# Threshold of an arbitrarily doped, fully depleted channel

**Result built on this page.** Let an n-channel occupy $0\le x\le a$ between a gate oxide and a field-free insulating substrate, and let $N(x)\ge 0$ be its net ionised donor density. Its threshold voltage is

$$V_T=V_{FB}-q\int_0^a N(x)\left(\frac{x}{\varepsilon_s}+\frac{1}{C_{ox}}\right)dx .$$

For a given stack and $V_{FB}$, the profile enters through two numbers: its dose and its first moment.

## Conventions and premises

- The depth $x$ is zero at the oxide–semiconductor interface and grows towards the substrate. The oxide fills $-t_{ox}<x<0$, and the gate lies at $x=-t_{ox}$.
- $q>0$ is the elementary charge. The field is $E=-d\psi/dx$, positive when it points towards the substrate.
- $\varepsilon_s$ and $\varepsilon_{ox}$ are absolute permittivities, constant in each layer. $C_{ox}=\varepsilon_{ox}/t_{ox}$ is a capacitance per area.
- All quantities depend on $x$ alone. Source and drain are at zero volts, and no current flows along $x$, so the Fermi level in the channel is that of the source.
- The oxide and its interfaces carry no charge and no dipole layer, unless a problem adds them.
- At threshold the mobile charge is left out of Poisson's equation: the channel is fully depleted.
- The substrate has no field, so $E(a)=0$ with no sheet charge at $x=a$. A donor sheet "at the back" is the limit of a sheet approaching $a$ from inside the channel.
- **Threshold criterion.** Let $x_m$ be the plane of highest potential in the channel, where the conduction band edge is lowest. At $V_G=V_T$ this edge lies a fixed energy $q\varphi_b$ above the Fermi level. The same $\varphi_b$ is used for every profile.

## Problem 1. What does $V_{FB}$ contain?

The gate has work function $\Phi_M$ and the channel has electron affinity $\chi$, both energies. Relate $V_T$ to the potential difference between the gate and the plane $x_m$.

### Solution

Measure energies from the source Fermi level. The gate Fermi level is at $-qV_G$, so the local vacuum level at the gate is $\Phi_M-qV_G$. At threshold the local vacuum level at $x_m$ is $\chi+q\varphi_b$.

The vacuum level follows $-q\psi$. Subtracting the two levels and dividing by $-q$ gives

$$\psi_G-\psi(x_m)=V_T-\frac{\Phi_M-\chi}{q}+\varphi_b .$$

Therefore

$$V_T=V_{FB}+\psi_G-\psi(x_m),\qquad V_{FB}=\frac{\Phi_M-\chi}{q}-\varphi_b .$$

$V_{FB}$ is the gate voltage at which the potential would be flat from the gate to $x_m$, with the band edge at $x_m$ held at its threshold position. This definition does not require a doped channel to have flat bands throughout at any one gate voltage. Because $\varphi_b$ is fixed by the criterion, $V_{FB}$ is the same for all profiles under the same gate.

What remains is electrostatics: find $\psi_G-\psi(x_m)$.

## Problem 2. One sheet of donors

All donors sit in a thin sheet at depth $x_0$, with $\sigma$ ionised donors per area. Find the threshold.

### Solution

Between the sheet and the substrate there is no charge, and $E(a)=0$, so $E=0$ there. Gauss's law across the sheet reads

$$\varepsilon_s E(x_0^+)-\varepsilon_s E(x_0^-)=q\sigma ,$$

hence $\varepsilon_sE=-q\sigma$ for $0<x<x_0$. The displacement is continuous at the interface, so $\varepsilon_{ox}E_{ox}=-q\sigma$ in the oxide as well.

The field points towards the gate. The potential therefore rises from the gate to the sheet and stays flat behind it. Any plane of the flat part can serve as $x_m$; take $x_m=a$.

Integrating the field from the gate to $a$ gives

$$\psi_G-\psi(a)=\int_{-t_{ox}}^{a}E\,dx=-q\sigma\left(\frac{t_{ox}}{\varepsilon_{ox}}+\frac{x_0}{\varepsilon_s}\right).$$

With Problem 1,

$$V_T=V_{FB}-q\sigma\,w(x_0),\qquad w(x)=\frac{x}{\varepsilon_s}+\frac{1}{C_{ox}} .$$

The weight $w(x_0)$ is the inverse capacitance per area of two layers in series: the oxide and the semiconductor down to the sheet. A deeper donor has a smaller capacitance to the gate and needs more gate voltage to balance it.

**Interface charge.** A fixed charge $Q_f$ per area at $x=0$ has the weight $w(0)=1/C_{ox}$. It adds $-Q_f/C_{ox}$ to the threshold, whatever the donor profile, and can be absorbed in $V_{FB}$.

## Problem 3. The potential inside an arbitrary profile

For a general net density $N(x)$, find $\psi(x)-\psi(a)$. When is the back plane $x=a$ the plane of highest potential?

### Solution

Poisson's equation is $dE/dx=qN/\varepsilon_s$. Integrate it from $x$ to $a$ and use $E(a)=0$:

$$E(x)=-\frac{q}{\varepsilon_s}\int_x^a N(x')\,dx' .$$

Integrating the field once more,

$$\psi(x)-\psi(a)=\int_x^aE(y)\,dy=-\frac{q}{\varepsilon_s}\int_x^a\!\!\int_y^a N(x')\,dx'\,dy .$$

The double integral covers the region $x<y<x'<a$. Doing the $y$ integral first, at fixed $x'$, gives the length $x'-x$:

$$\psi(x)-\psi(a)=-\frac{q}{\varepsilon_s}\int_x^a (x'-x)\,N(x')\,dx' .$$

The back plane has the highest potential exactly when

$$\int_x^a (x'-x)\,N(x')\,dx'\ \ge 0\quad\text{for every }x\text{ in }[0,a].$$

A profile with $N\ge0$ everywhere meets this condition, since the integrand is then nowhere negative. A partly compensated profile has to be checked.

## Problem 4. The first-moment theorem

Assume the condition of Problem 3. Derive the threshold for an arbitrary profile and write it with the dose $D$ and the first moment $M$,

$$D=\int_0^aN\,dx,\qquad M=\int_0^a xN\,dx .$$

### Solution

Set $x=0$ in the result of Problem 3:

$$\psi(0)-\psi(a)=-\frac{q}{\varepsilon_s}\int_0^a x'N(x')\,dx'=-\frac{qM}{\varepsilon_s}.$$

The field at the top of the channel obeys $\varepsilon_sE(0^+)=-qD$. Displacement is continuous, so $E_{ox}=-qD/\varepsilon_{ox}$ and

$$\psi_G-\psi(0)=E_{ox}t_{ox}=-\frac{qD}{C_{ox}} .$$

Add the two drops and insert them in Problem 1 with $x_m=a$:

$$\boxed{V_T=V_{FB}-q\left(\frac{M}{\varepsilon_s}+\frac{D}{C_{ox}}\right)=V_{FB}-q\int_0^aN(x)\,w(x)\,dx}$$

This is the sheet result of Problem 2 summed over sheets of dose $N\,dx$. For $D>0$, define the centroid $\bar x=M/D$. Then

$$V_T=V_{FB}-qD\left(\frac{\bar x}{\varepsilon_s}+\frac1{C_{ox}}\right),$$

so the whole profile can be replaced by one sheet of dose $D$ at depth $\bar x$.

**Uniform channel.** For $N(x)=N_0$ the dose is $N_0a$ and the centroid is $a/2$:

$$V_T=V_{FB}-qN_0\left(\frac{a^2}{2\varepsilon_s}+\frac{a}{C_{ox}}\right).$$

## Problem 5. A compensated layer at the back

The net density is $N_0>0$ for $0<x<b$ and $-N_A<0$ for $b<x<a$, with all dopants ionised and no holes. Let $d=a-b$ and assume $N_Ad<N_0b$. Find the threshold.

### Solution

Close to the back, the integral in the condition of Problem 3 is negative. The back plane is then not the plane of highest potential, and the theorem cannot be used with $a$ as its upper limit.

The field vanishes inside the donor layer where the charge behind that plane sums to zero:

$$N_0(b-x_m)=N_Ad\quad\Rightarrow\quad x_m=b-\frac{N_Ad}{N_0}.$$

The assumption $N_Ad<N_0b$ makes $x_m>0$. For $x<x_m$ the charge behind $x$ is positive, so $E<0$ and the potential rises with depth. For $x_m<x<a$ that charge is negative, so $E>0$ and the potential falls. Hence $x_m$ is the plane of highest potential.

Its height above the back plane follows by integrating the field from $x_m$ to $a$. The donor part contributes $qN_A^2d^2/(2\varepsilon_sN_0)$ and the compensated part $qN_Ad^2/(2\varepsilon_s)$:

$$\psi(x_m)-\psi(a)=\frac{qN_Ad^2}{2\varepsilon_s}\left(1+\frac{N_A}{N_0}\right).$$

Since $E(x_m)=0$, the derivation of Problem 4 holds with $x_m$ in place of $a$:

$$V_T=V_{FB}-qN_0\left(\frac{x_m^2}{2\varepsilon_s}+\frac{x_m}{C_{ox}}\right).$$

Carrying the integral on to $a$ would give a threshold that is too high by $\psi(x_m)-\psi(a)$. The upper limit of the theorem is the field-free plane of highest potential, and this is the back plane when the condition of Problem 3 holds.

## Problem 6. Which changes of the profile are invisible?

From here on, all profiles satisfy $N\ge0$. A profile changes by $\delta N(x)$.

1. When does $V_T$ stay the same for every oxide capacitance?
2. Expand the profile in Legendre polynomials and identify the terms that matter.

### Solution

**Part 1.** The theorem is linear in the profile, so

$$\delta V_T=-q\left(\frac{\delta M}{\varepsilon_s}+\frac{\delta D}{C_{ox}}\right).$$

This is a straight line in $1/C_{ox}$. It vanishes for every $C_{ox}$ exactly when $\delta D=0$ and $\delta M=0$. At one fixed $C_{ox}$ the weaker condition $\delta M=-\varepsilon_s\,\delta D/C_{ox}$ is enough, so one threshold fixes one combination of dose and moment.

**Part 2.** Write a finite expansion

$$N(x)=\sum_n c_nP_n(z),\qquad z=\frac{2x}{a}-1 .$$

On $[0,a]$ the polynomials obey $\int_0^aP_nP_m\,dx=a\,\delta_{nm}/(2n+1)$. The depth itself is $x=\tfrac a2(P_0+P_1)$. Therefore

$$D=a\,c_0,\qquad M=a^2\left(\frac{c_0}{2}+\frac{c_1}{6}\right).$$

All terms with $n\ge2$ drop out of the threshold.

**Two examples.** The curved profile $N_0[1+\beta P_2(z)]$ has the threshold of the uniform channel for every $\beta$ with $-1\le\beta\le2$. These limits keep $N\ge0$, because $P_2$ runs from $-1/2$ at mid-depth to $1$ at both faces.

The tilted profile $N_0[1+\gamma P_1(z)]$, with $-1\le\gamma\le1$, keeps the dose but moves the centroid to $a(1/2+\gamma/6)$. Its threshold differs from that of the uniform channel by

$$\delta V_T=-\frac{qN_0\gamma a^2}{6\varepsilon_s}.$$

A tilt towards the back, $\gamma>0$, makes the threshold more negative.

## Problem 7. Bounds, and a way to read the two numbers

1. The dose $D$ is fixed, but the donors may be placed anywhere in the channel. What range can $V_T$ cover?
2. Two channels have the same profile and the same $V_{FB}$, but different oxide thicknesses $t_1$ and $t_2$. Their thresholds are $V_1$ and $V_2$. Find $D$ and $M$.

### Solution

**Part 1.** Since $0\le x\le a$ and $N\ge0$, the moment obeys $0\le M\le aD$. Hence

$$V_{FB}-qD\left(\frac{a}{\varepsilon_s}+\frac1{C_{ox}}\right)\le V_T\le V_{FB}-\frac{qD}{C_{ox}} .$$

The bounds are the sheet limits of Problem 2 at the back and at the oxide interface. The range has the width $qDa/\varepsilon_s$.

**Part 2.** Insert $1/C_{ox}=t/\varepsilon_{ox}$ in the theorem:

$$V_T(t)=V_{FB}-\frac{qM}{\varepsilon_s}-\frac{qD}{\varepsilon_{ox}}\,t .$$

The slope gives the dose,

$$D=-\frac{\varepsilon_{ox}}{q}\,\frac{V_2-V_1}{t_2-t_1},$$

and the line extrapolated to $t=0$ gives the moment,

$$M=\frac{\varepsilon_s}{q}\left(V_{FB}-\frac{V_1t_2-V_2t_1}{t_2-t_1}\right).$$

The dose follows without knowledge of $V_{FB}$; the moment requires it.

## Problem 8. A uniform β-Ga₂O₃ channel under Al₂O₃

A Si-doped β-Ga₂O₃ channel is 200 nm thick and has a uniform net donor density of 2 × 10¹⁷ cm$^{-3}$. The gate oxide is 20 nm of Al₂O₃. The film has a (100) surface, so the field lies along $a^*$.

Data for the stack:

- The relative permittivity of Ga₂O₃ along $a^*$ is 10.2 at room temperature (compiled value, Gopalan 2020).
- The Al₂O₃ film is given an assumed relative permittivity of 9.
- The flat-band voltage is an assumed 1 V.

All donors are taken as ionised. The voltages below are those of this model stack.

1. Find the threshold.
2. Redistribute the same dose and compare the thresholds.
3. Find how $V_T$ responds to the channel thickness, and the thickness at which $V_T=0$.

### Solution

**Part 1.** The dose is $D=N_0a=$ 4.00 × 10¹² cm$^{-2}$ and the centroid lies at 100 nm. The oxide capacitance is 0.398 µF/cm². The two drops are

- semiconductor: $qN_0a^2/(2\varepsilon_s)=$ 7.10 V,
- oxide: $qN_0a/C_{ox}=$ 1.61 V.

The semiconductor takes the larger part. The threshold is

$V_T=V_{FB}-$ (7.10 V + 1.61 V) = **−7.70 V**.

The assumed flat-band voltage shifts this result one to one; the difference $V_T-V_{FB}$ does not depend on it.

**Part 2.** Every profile in the table has the dose of Part 1. The curved profile uses $\beta=$ 1 and the tilted one $\gamma=$ 0.5, both defined in Problem 6.

| Profile | Centroid (nm) | $V_T$ (V) |
|---|---|---|
| Uniform | 100 | −7.70 |
| Curved, dense at both faces | 100 | −7.70 |
| Tilted towards the back | 117 | −8.89 |
| Sheet at the oxide interface | 0 | −0.608 |
| Sheet at the back | 200 | −14.8 |

The curved profile has twice the uniform density at its faces and half of it at mid-depth, yet its threshold is that of the uniform channel. The tilt changes the threshold by −1.18 V.

The last two rows are the bounds of Problem 7. The upper bound is negative, so no placement of this dose inside the channel gives a positive threshold in this stack. A positive threshold requires a smaller dose, a larger $C_{ox}$ or a higher $V_{FB}$.

**Part 3.** Differentiate the uniform-channel formula at fixed $N_0$:

$$\frac{dV_T}{da}=-qN_0\left(\frac a{\varepsilon_s}+\frac1{C_{ox}}\right)=-qN_0\,w(a).$$

At the given thickness this is −79.0 mV/nm. The result has the form of Problem 2: an added slice $da$ acts as a sheet of dose $N_0\,da$ at the back.

Setting $V_T=0$ gives a quadratic equation for the thickness, with the positive root

$$a_0=-\frac{\varepsilon_s}{C_{ox}}+\sqrt{\left(\frac{\varepsilon_s}{C_{ox}}\right)^2+\frac{2\varepsilon_sV_{FB}}{qN_0}} .$$

For this stack $a_0=$ 55.8 nm. A gate recess that removes 144 nm from the top of the channel, with the same oxide then placed on the recessed surface and $N_0$ and $V_{FB}$ unchanged, brings the model threshold to zero. The recess lowers both numbers in the theorem: the dose falls to $N_0a_0$ and the first moment to $N_0a_0^2/2$.

The threshold voltage $V_T$ is plotted against the channel thickness $a$ for the uniform channel and for sheets of the same dose $N_0a$ at the oxide interface and at the back, with $N_0=$ 2 × 10¹⁷ cm$^{-3}$, $t_{ox}=$ 20 nm and $V_{FB}=$ 1 V held fixed. The uniform channel crosses zero at $a_0$ and lies midway between the two sheet limits, because its centroid is at $a/2$. The limits move apart as the channel gets thicker, so the placement of the donors matters more in a thick channel than in a thin one.

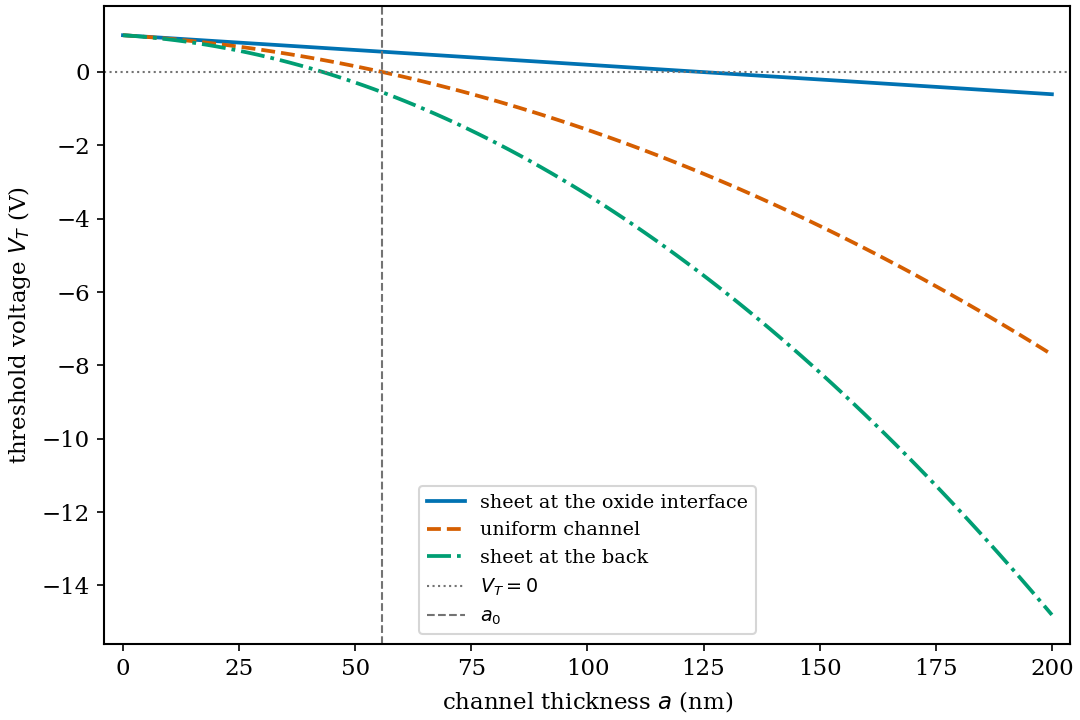

